# Inferring a centrosymmetric core from hypercentric intensity statistics

## The problem

A model molecular semiconductor has space group $P2_1/c$ with $Z=4$. Each molecule lies in a general position. It consists of a perylene-like centrosymmetric core and, possibly, further atoms that have no partner across the core's centre. The crystal's inversion centres pair the molecules into dimers.

Let $f_j$ be the atomic scattering factors and $S=\sum f_j^2$ the sum over one molecule. Before any atom is located, we want the fraction $p$ of $S$ that belongs to the core.

The normalised structure factor is $E=F/\sqrt{4\varepsilon S}$. Here $\varepsilon=2$ in the zone $h0l$ with $l$ even, and $\varepsilon=1$ for general reflections ($k\neq0$, with $h$ and $l$ not both zero). The X-ray amplitudes are reduced to $A=C|E|$, with an unknown scale $C$.

The following data were made for this exercise and rounded. A bar denotes a mean over $N$ symmetry-independent reflections, and angle brackets will denote model averages.

| Set | $N$ | $\overline{A}$ | $\overline{A^2}$ | $\overline{A^4}$ |
|---|---|---|---|---|
| Zone | 400 | 1.915 | 6.40 | 166 |
| General | 4000 | not given | 6.25 | 135 |

The task is to find $p$ and $C$ with their errors, under four premises:

1. Scattering is kinematic. The $f_j$ are real and share one angular dependence, so $p$ is the same for all reflections.
2. The phases of the atoms and of the core's centre are uniform and independent, apart from the relations that symmetry imposes.
3. The core and any unpaired remainder each contain many atoms of comparable weight, so their sums are taken as normal, by the central limit theorem.
4. Reflections are independent draws, and errors are propagated to first order.

## The forward model

Put the core's centre at $\mathbf r$ and its atoms at $\mathbf r\pm\mathbf u_j$, in fractional coordinates. With $\mathbf h=(h,k,l)$, the core's transform about its own centre is real:

$$M(\mathbf h)=2\sum_{\text{pairs}}f_j\cos(2\pi\,\mathbf h\cdot\mathbf u_j).$$

It is normal, with zero mean and variance $pS$. The dimer formed by the cores at $\pm\mathbf r$ contributes $2M(\mathbf h)\cos\theta_1$, where $\theta_1=2\pi\,\mathbf h\cdot\mathbf r$. The glide operation $(x,\tfrac12-y,\tfrac12+z)$ generates the second dimer. With $\mathbf h'=(h,-k,l)$ and $\theta_2=2\pi\,\mathbf h'\cdot\mathbf r$,

$$F_{\text{core}}=2M(\mathbf h)\cos\theta_1+2(-1)^{k+l}M(\mathbf h')\cos\theta_2. \tag{1}$$

For general reflections the two terms are independent. In the zone, $\mathbf h'=\mathbf h$: the terms cancel for odd $l$ and add to $4M\cos\theta_1$ for even $l$. The unpaired atoms add an independent normal term of variance $4\varepsilon(1-p)S$.

At fixed angles, $E$ is therefore normal with zero mean. Using $2\cos^2\theta=1+\cos2\theta$, its variance is

$$v=1+\frac pn\sum_{i=1}^{n}\cos2\theta_i, \tag{2}$$

with $n=1$ in the zone and $n=2$ for general reflections. A cell in $P\bar1$ holding one dimer has the first term of (1) alone, and so has $n=1$ throughout.

Averaging the normal moments over the angles gives

$$\mu_q\equiv\langle|E|^q\rangle=\frac{2^{q/2}}{\sqrt\pi}\,\Gamma\!\left(\frac{q+1}{2}\right)\langle v^{q/2}\rangle. \tag{3}$$

Odd powers of a cosine average to zero, its square to $1/2$ and its fourth power to $3/8$. Hence $\mu_2=1$ and

$$\mu_4=3\left(1+\frac{p^2}{2n}\right),\qquad \mu_6=15\left(1+\frac{3p^2}{2n}\right),$$

$$\mu_8=105\left(1+\frac{3p^2}{n}+\frac{3(2n-1)p^4}{8n^3}\right). \tag{4}$$

## The bicentric limit

For $p=1$ and $n=1$, we have $E=\sqrt2\,g\cos\theta$, with $g$ standard normal and $\theta$ uniform. Averaging the conditional density $\sqrt{2/(\pi v)}\,e^{-E^2/2v}$ of $|E|$, with $v=2\cos^2\theta$, gives

$$P(|E|)=\frac{2}{\pi^{3/2}}\int_0^{\pi/2}\exp\!\left(-\frac{E^2}{4\cos^2\theta}\right)\frac{d\theta}{\cos\theta}.$$

Substitute $1/\cos\theta=\cosh t$, so that $d\theta/\cos\theta=dt$, and use $2\cosh^2t=1+\cosh2t$. The modified Bessel function $K_0(w)=\int_0^\infty e^{-w\cosh\tau}d\tau$ appears, with $\tau=2t$:

$$P(|E|)=\pi^{-3/2}\,e^{-E^2/8}\,K_0(E^2/8). \tag{5}$$

This is the **hypercentric, or bicentric, distribution**. At the other limit, $p=0$, $E$ is standard normal, which is the centric distribution. Equation (3) gives the first two averages below, and integration over each density gives the third.

| Distribution | $\langle\lvert E\rvert\rangle$ | $\langle E^4\rangle$ | $\langle\lvert E^2-1\rvert\rangle$ |
|---|---|---|---|
| Centric | $\sqrt{2/\pi}$ = 0.798 | 3 | 0.968 |
| Bicentric | $4/\pi^{3/2}$ = 0.718 | $9/2$ | 1.145 |

General reflections in $P2_1/c$ do not follow (5): at $p=1$, equation (4) gives them $\mu_4=15/4$.

## Inverting the data

Since $\mu_2=1$, the scale is estimated by $C=(\overline{A^2})^{1/2}$. The ratios

$$Q_q=\frac{\overline{A^q}}{(\overline{A^2})^{q/2}}$$

are free of $C$, and we find $p$ by solving $\mu_q(p)=Q_q$. For $q=4$,

$$p=\sqrt{2n\,(Q_4/3-1)},\qquad \mu_4'=\frac{d\mu_4}{dp}=\frac{3p}{n}. \tag{6}$$

For $q=1$ in the zone, write $v=(1+p)(1-m\sin^2\theta)$ with $m=2p/(1+p)$. Then (3) becomes

$$\mu_1=\left(\frac2\pi\right)^{3/2}\sqrt{1+p}\;\mathcal E(m), \tag{7}$$

where $\mathcal E(m)=\int_0^{\pi/2}\sqrt{1-m\sin^2\theta}\,d\theta$ is the complete elliptic integral of the second kind. Its slope is

$$\mu_1'=\left(\frac2\pi\right)^{3/2}\int_0^{\pi/2}\frac{\cos2\theta\,d\theta}{2\sqrt{1+p\cos2\theta}}.$$

For $0<p<1$ this is negative, because each negative value of the cosine is divided by a smaller root than its positive counterpart. The observed $Q_1$ = 0.757 lies between the centric and bicentric values, so (7) has a single solution, which is found numerically.

## How errors carry through

Differentiating $Q_q$ and the condition $\mu_q(p)=Q_q$ gives

$$\frac{\delta Q_q}{Q_q}=\frac{\delta\overline{A^q}}{\overline{A^q}}-\frac q2\,\frac{\delta\overline{A^2}}{\overline{A^2}},\qquad \delta p=\frac{\delta Q_q}{\mu_q'}. \tag{8}$$

**Sampling.** Both means come from the same reflections, so their errors are correlated. By (8), $\delta Q_q$ is the fluctuation of the sample mean of one quantity, $|E|^q-\tfrac q2\mu_qE^2$, whose expectation is $(1-q/2)\mu_q$. Its variance divided by $N$ is

$$\sigma_Q^2=\frac1N\left[\mu_{2q}-q\mu_q\mu_{q+2}+\frac{q^2}{4}\mu_q^2\mu_4-\left(1-\frac q2\right)^2\mu_q^2\right]. \tag{9}$$

Then $\sigma_p=\sigma_Q/|\mu_q'|$. Each row below uses the moments at its own estimate of $p$, with $\mu_3$ obtained from (3) by quadrature.

| Statistic | $Q_q$ | $\sigma_Q$ | $\mu_q'$ | $p$ | $\sigma_p$ |
|---|---|---|---|---|---|
| Zone, $q=1$ | 0.757 | 0.013 | −0.130 | 0.82 | 0.10 |
| Zone, $q=4$ | 4.05 | 0.49 | 2.51 | 0.84 | 0.20 |
| General, $q=4$ | 3.46 | 0.12 | 1.17 | 0.78 | 0.10 |

On the same zone reflections, the fourth moment gives about twice the error of the mean amplitude.

The mean amplitude $\mu_1$ in the zone ($n=1$), plotted from (7) against $p$, falls from the centric value 0.798 to the bicentric value 0.718 and meets the observed $Q_1$ at $p$ = 0.82. The lines at $Q_1\pm\sigma_Q$, for $N$ = 400 reflections, cut the curve about $\sigma_p$ = 0.10 to either side of this estimate. The curve is flat near $p=0$, so the same $\sigma_Q$ would leave a small core fraction poorly determined.

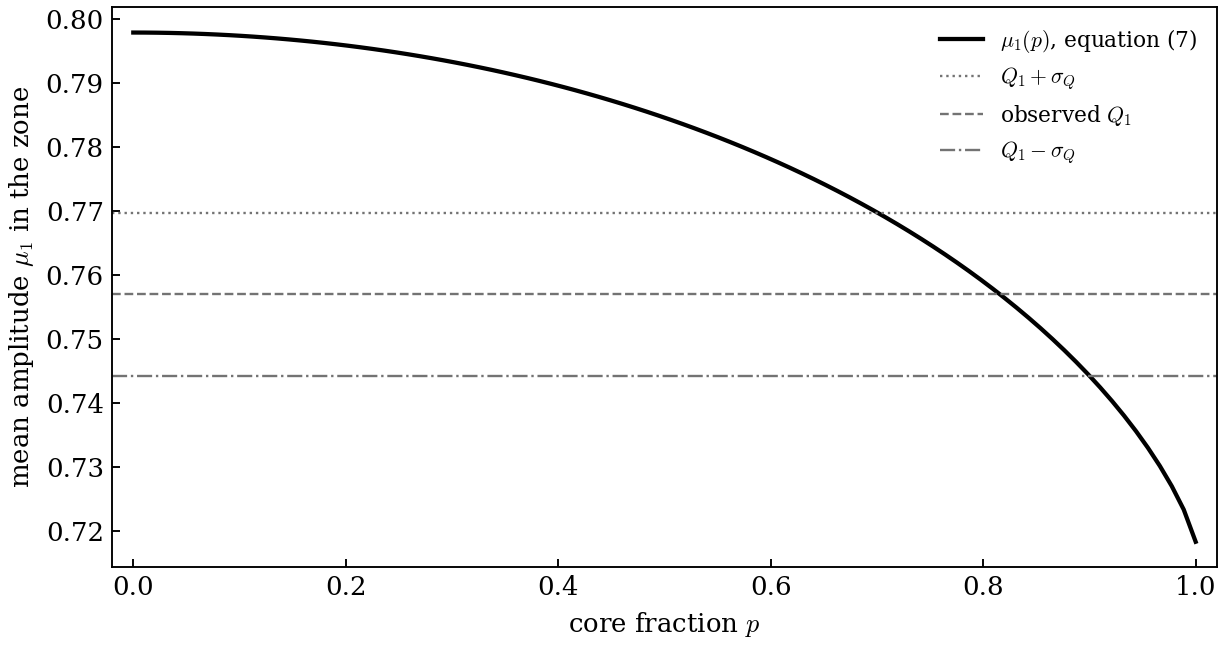

The variance of $E^2$ is $\mu_4-1$, so the scale has $\sigma_C/C=\tfrac12\sqrt{(\mu_4-1)/N}$. With $Q_4$ for $\mu_4$, the zone gives $C$ = 2.53 ± 0.11 and the general set gives 2.50 ± 0.03.

**Rounding.** Insert half a unit of the last printed digit of each mean into (8) and add the magnitudes. The resulting bound on $\delta p$ is 0.004 for the first row and 0.016 for the third.

**Amplitude noise.** Suppose each amplitude carried a factor $1+\eta$, with $\eta$ independent of $E$, of zero mean and small standard deviation $s$. To order $s^2$, the mean of $A^q$ is multiplied by $1+q(q-1)s^2/2$, and the denominator of $Q_q$ by $1+qs^2/2$. Therefore

$$\delta p=\frac{q(q-2)\,s^2\,Q_q}{2\mu_q'}.$$

This bias is positive for both $q=1$ and $q=4$, and it does not decrease with $N$: such noise makes the molecule appear more centrosymmetric. An assumed $s$ = 0.05 would raise $p$ by 0.007 in the first row and 0.030 in the third. These shifts and the rounding bounds are each smaller than the corresponding sampling error.

## Result

The first and third rows use disjoint reflections, so they are independent by premise 4, and they agree within their errors. Weighting them by $1/\sigma_p^2$ gives

$p$ = **0.80 ± 0.07**,

where the error is one standard deviation from sampling.

The two limits can be checked directly by evaluating (9) at $p=0$ and at $p=1$. The zone's $Q_1$ lies 3.9 standard deviations below the centric value and 2.8 above the bicentric value. Within the model, the data thus favour a molecule whose centrosymmetric core carries most of $S$, with a fraction of 0.20 left in unpaired atoms.

The inference depends on the choice of $n$. By (6), treating the general reflections with the $P\bar1$ value $n=1$ would lower their estimate by a factor $\sqrt2$, from 0.78 to 0.55.